## Worked problem: cobalt caps on square copper pads

### Statement

Square Cu pads of side $a$ lie flush in a flat dielectric surface. They form a square array with parallel edges and an edge-to-edge gap $s$. Atomic layer deposition caps the pads with Co. The following premises define the model.

1. Growth starts in the first cycle over the whole pad, and the dielectric nucleates no film.
2. Each cycle adds every point above the surface plane that lies within a distance $g$ of the existing film or, in the first cycle, of the pad. The growth is thus isotropic, and the film can spread sideways over the dielectric.
3. The film has uniform density, and films on neighbouring pads do not touch.

The thickness after $N$ cycles is $h=Ng$, measured normal to the pad. The apparent mean thickness is $\bar t=V/A$, where $V$ is the film volume on one pad and $A$ is the pad area, without the overgrown border.

**Data.** The growth per cycle is assumed to be $g=$ 0.05 nm, and $N=$ 100 cycles are run. Three arrays have pad sides of 20 nm, 40 nm and 100 nm. The gap is $s=$ 20 nm in each.

**Tasks.**

(a) Derive the film volume on a flush convex pad of area $A$ and perimeter $P$.

(b) Find $V$ and $\bar t$ for the three arrays, and the cycle number at which neighbouring films meet.

(c) For the smallest pad, compare the volumes added by the first and the last cycle with the flat-film value $Ag$.

(d) Find the pad side at which $\bar t$ exceeds $h$ by 10 %, for the same $h$ and without contact between films.

(e) A second process obeys the same premises, but its growth per cycle is unknown. After 60 cycles on the array with the smallest pads, a probe that averages over whole array periods reads a Co volume per substrate area of $q=$ 1.0 nm (that is, nm³ per nm²). This is a made-up reading. Find the true thickness and the growth per cycle.

### Solution

#### (a) Volume on a convex pad

**From cycles to distance.** Let the pad $K$ lie in the plane $z=0$, with the film at $z>0$. After $N$ cycles the film consists of all points above the plane within $h=Ng$ of $K$. To see this, suppose that the statement holds for a thickness $h$, and add one cycle.

- A point within $g$ of the film is within $h+g$ of $K$, by the triangle inequality.
- Conversely, take a point above the plane within $h+g$ of $K$. The straight segment to its nearest pad point stays above the plane until it reaches the pad. If the point is not yet in the film, this segment contains a film point at distance $h$ from $K$, which is at most $g$ away from the new point.

The first cycle gives the statement for $h=g$, so it follows for every $N$.

**Horizontal sections.** Let $d$ be the in-plane distance from the point $(x,y)$ to $K$, with $d=0$ over the pad. The squared distance from $(x,y,z)$ to the pad is $d^2+z^2$. At height $z$ the film therefore covers the region

$$d\le\rho,\qquad \rho=\sqrt{h^2-z^2}.$$

**Area of a section.** Take first a convex polygon. Each point outside it has one nearest point on the polygon, which lies either inside an edge or at a vertex.

- Points that belong to an edge of length $\ell$ fill a rectangle of area $\ell\rho$. The sum over all edges is $P\rho$.
- Points that belong to a vertex fill a circular sector whose angle is the exterior angle there. The exterior angles of a convex polygon add up to $2\pi$, so the sectors have the total area $\pi\rho^2$.

Because the nearest point is unique, these pieces do not overlap. The section has the area

$$S(\rho)=A+P\rho+\pi\rho^2 .$$

A general convex pad is the limit of inscribed convex polygons. Their areas, perimeters and section areas converge to those of the pad, so the same formula holds.

**Integration over height.** Put $z=h\sin\theta$, which gives $\rho=h\cos\theta$ and $dz=h\cos\theta\,d\theta$. Then

$$V=\int_0^{\pi/2}\left(A+Ph\cos\theta+\pi h^2\cos^2\theta\right)h\cos\theta\,d\theta .$$

The three integrals are

$$\int_0^{\pi/2}\cos\theta\,d\theta=1,\qquad \int_0^{\pi/2}\cos^2\theta\,d\theta=\frac{\pi}{4},\qquad \int_0^{\pi/2}\cos^3\theta\,d\theta=\frac{2}{3}.$$

The result is the Steiner formula for a film on one side of a plane:

$$\boxed{V=Ah+\frac{\pi}{4}Ph^2+\frac{2\pi}{3}h^3}$$

Each term is a volume. For a polygonal pad the first is the slab over the pad, the second is a set of quarter cylinders along the edges, and the third is the material around the corners, which adds up to a half ball of radius $h$.

**Square pad.** With $A=a^2$ and $P=4a$,

$$V=a^2h+\pi ah^2+\frac{2\pi}{3}h^3,\qquad \frac{\bar t}{h}=1+\pi\frac{h}{a}+\frac{2\pi}{3}\left(\frac{h}{a}\right)^2 .$$

At fixed $h$ both correction terms grow as $a$ falls, so the apparent mean thickness rises as the pads shrink. The same holds for any family of convex pads of one shape, since $P/A$ scales as the inverse of the linear size and $1/A$ as its inverse square.

**Check with vertical sections.** Cut the film on the square pad by planes parallel to one pair of edges. A plane that crosses the pad cuts out an area $ah+\pi h^2/2$, which is a rectangle with two quarter discs. A plane at a distance $w\le h$ outside the pad cuts out the same shape with $h$ replaced by $\sqrt{h^2-w^2}$. Hence

$$V=a\left(ah+\frac{\pi h^2}{2}\right)+2\int_0^h\left[a\sqrt{h^2-w^2}+\frac{\pi}{2}\left(h^2-w^2\right)\right]dw .$$

The integral equals $\pi ah^2/4+\pi h^3/3$, and the sum reproduces the volume found from horizontal sections.

#### (b) Three pad sizes and the contact limit

The thickness is

$$h=Ng=100\times 0.05\ \mathrm{nm}=5\ \mathrm{nm}.$$

A point shared by two films would lie within $h$ of both pads, and the pads would then be at most $2h$ apart. The films are therefore separate if $2h<s$. Here $2h=$ 10 nm and $s=$ 20 nm, so the condition is met. The dielectric strip left open between facing pad edges has the width $s-2h=$ 10 nm.

The terms of the volume formula and the apparent mean thickness are:

| $a$ (nm) | $a^2h$ (nm³) | $\pi ah^2$ (nm³) | $2\pi h^3/3$ (nm³) | $V$ (nm³) | $\bar t$ (nm) |
|---|---|---|---|---|---|
| 20 | 2000.0 | 1570.8 | 261.8 | 3832.6 | 9.58 |
| 40 | 8000.0 | 3141.6 | 261.8 | 11403.4 | 7.13 |
| 100 | 50000.0 | 7854.0 | 261.8 | 58115.8 | 5.81 |

All three films have the same thickness $h$ above the pad. The differences in $\bar t$ come from Co that lies beyond the pad outline but is divided by the pad area.

Neighbouring films meet when $2Ng=s$, at

$$N_{\mathrm c}=\frac{s}{2g}=\frac{20\ \mathrm{nm}}{2\times 0.05\ \mathrm{nm}}=200.$$

In this model the gap closes although no film nucleates on the dielectric. Lateral growth from the pads thus limits the usable cycle number even when nucleation is perfectly selective.

#### (c) Volume added by one cycle

Cycle $N$ raises the thickness from $(N-1)g$ to $Ng$. The differences of the squares and cubes are

$$N^2-(N-1)^2=2N-1,\qquad N^3-(N-1)^3=3N^2-3N+1 .$$

Subtracting the two volumes and dividing by $Ag=a^2g$ gives

$$\frac{\Delta V_N}{Ag}=1+\frac{\pi g}{a}(2N-1)+\frac{2\pi g^2}{3a^2}\left(3N^2-3N+1\right).$$

For $a=$ 20 nm the ratio is 1.008 in the first cycle and 2.952 in cycle 100. The growth per cycle normal to the surface stays at 0.05 nm throughout. The added volume rises because the exposed film surface grows, as the derivative of the volume shows:

$$\frac{dV}{dh}=A+\frac{\pi}{2}Ph+2\pi h^2 .$$

A volume uptake that increases from cycle to cycle is therefore no proof of a changing growth per cycle.

#### (d) Pad side for a stated excess

Let $\varepsilon=\bar t/h-1$ be the relative excess and $x=h/a$. The square-pad formula becomes

$$\frac{2\pi}{3}x^2+\pi x-\varepsilon=0 .$$

Its positive root is

$$x=\frac34\left(\sqrt{1+\frac{8\varepsilon}{3\pi}}-1\right).$$

For $\varepsilon=$ 10 % this gives $x=$ 0.03118, and

$$a=\frac{h}{x}=\frac{5\ \mathrm{nm}}{0.03118}=160\ \mathrm{nm}.$$

Since $\varepsilon$ falls as $a$ rises, larger pads keep the excess below 10 % at this film thickness.

The apparent mean thickness $\bar t$ is plotted against the pad side $a$ for separate films of the fixed thickness $h=$ 5 nm, with the three arrays of part (b) as points. It rises steeply for small pads and approaches $h$ for large ones. The vertical line marks the side $a=$ 160 nm, at which the excess is 10 %.

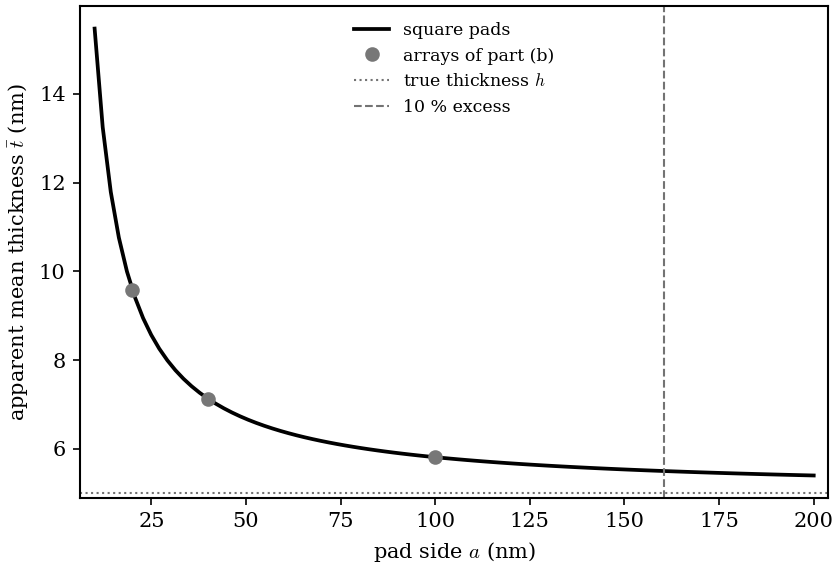

#### (e) True thickness from an array reading

One array period has the area $(a+s)^2$ and holds one film of volume $V$. The probe therefore reads $q=V/(a+s)^2$, and the apparent mean thickness is

$$\bar t=q\,\frac{(a+s)^2}{a^2}=1.0\ \mathrm{nm}\times\frac{(20\ \mathrm{nm}+20\ \mathrm{nm})^2}{(20\ \mathrm{nm})^2}=4\ \mathrm{nm}.$$

With $x=h/a$, the volume formula divided by $a^3$ reads

$$x+\pi x^2+\frac{2\pi}{3}x^3=\frac{\bar t}{a}=0.200.$$

The left side is zero at $x=0$ and increases without bound for $x>0$, so there is one positive root. Numerically $x=$ 0.1363, which gives

$$h=xa=0.1363\times 20\ \mathrm{nm}=2.73\ \mathrm{nm}.$$

The value $2h=$ 5.45 nm is below $s=$ 20 nm, so the films are separate, as the formula requires. The growth per cycle is

$$g=\frac{h}{N}=\frac{2.73\ \mathrm{nm}}{60}=0.0454\ \mathrm{nm}.$$

Dividing $\bar t$ by the cycle number instead would give 0.0667 nm. That value is too large by the factor $\bar t/h=$ 1.47, because it assigns the Co over the dielectric to the pad area.